# Setting a trimming radius for a bulk gap and for a band offset

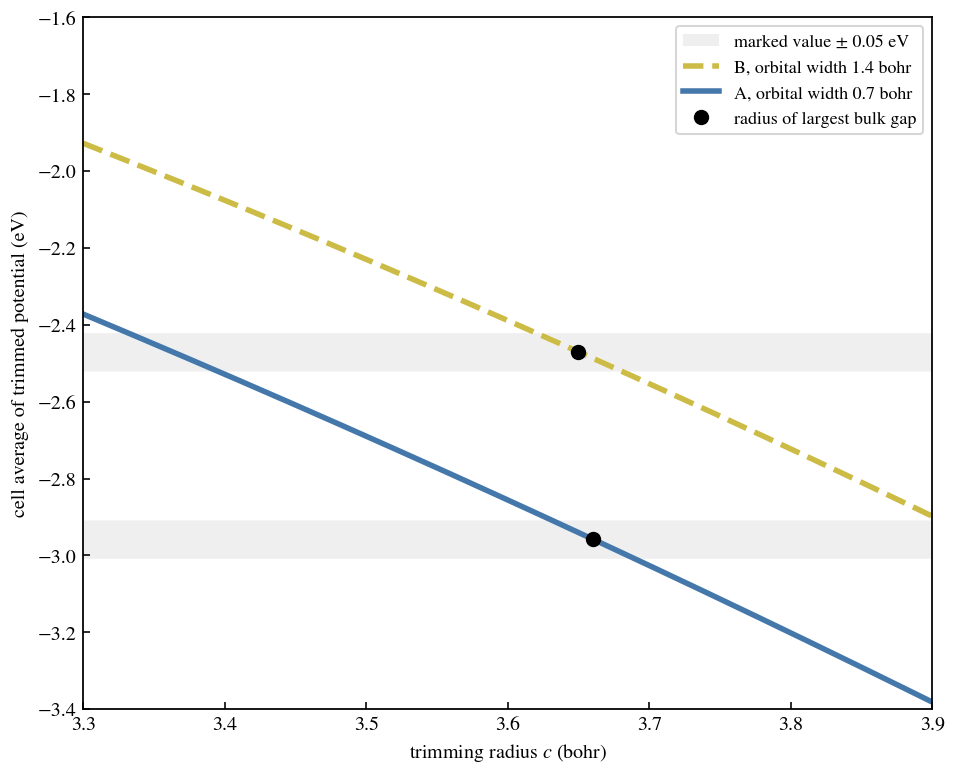

In a DFT-1/2 calculation, the potential of half an electron is subtracted at each anion and trimmed to zero at a radius $c$. For a single bulk crystal, $c$ is set where the gap is largest. There the gap is flat: in model crystal A, lowering $c$ by 0.1 bohr changes it by only about 3 meV. A scan in steps of 0.1 bohr is enough.

Now join A to B, a second one-dimensional model insulator, and ask for the offset between their valence edges. The potentials and the black points carry over. What changes is the role of the average potential. In one crystal it is a constant that can be dropped; in a junction, the difference between two such constants acts on the electrons.

Neither line is flat at its black point. Follow the blue line through the lower grey band and read the horizontal distance between entry and exit. That span of $c$ keeps A's average within ±0.05 eV.

Suppose the *difference* of the averages must stay within ±0.05 eV. The lines are nearly parallel, so equal errors in both radii almost cancel, but separately chosen radii can err in opposite directions. Each crystal then gets half the energy tolerance, and so a quarter of your span on either side of its point. A scan whose nearest grid point is used may have a spacing of half the span: **0.02 bohr is a safe choice**.

Such a fine scan makes a demand of its own. Near its maximum the gap falls quadratically, so an error of 0.01 bohr costs a hundredth of 3 meV, or 0.03 meV. Numerical noise in the gaps must be smaller still, or the fine grid will not locate the maximum.

The junction's electrons screen part of any error. With A's radius lowered by 0.1 bohr, its average rises by 0.17 eV, while the recalculated offset moves by about 0.13 eV. For this junction, the tolerance set by the averages is therefore slightly strict.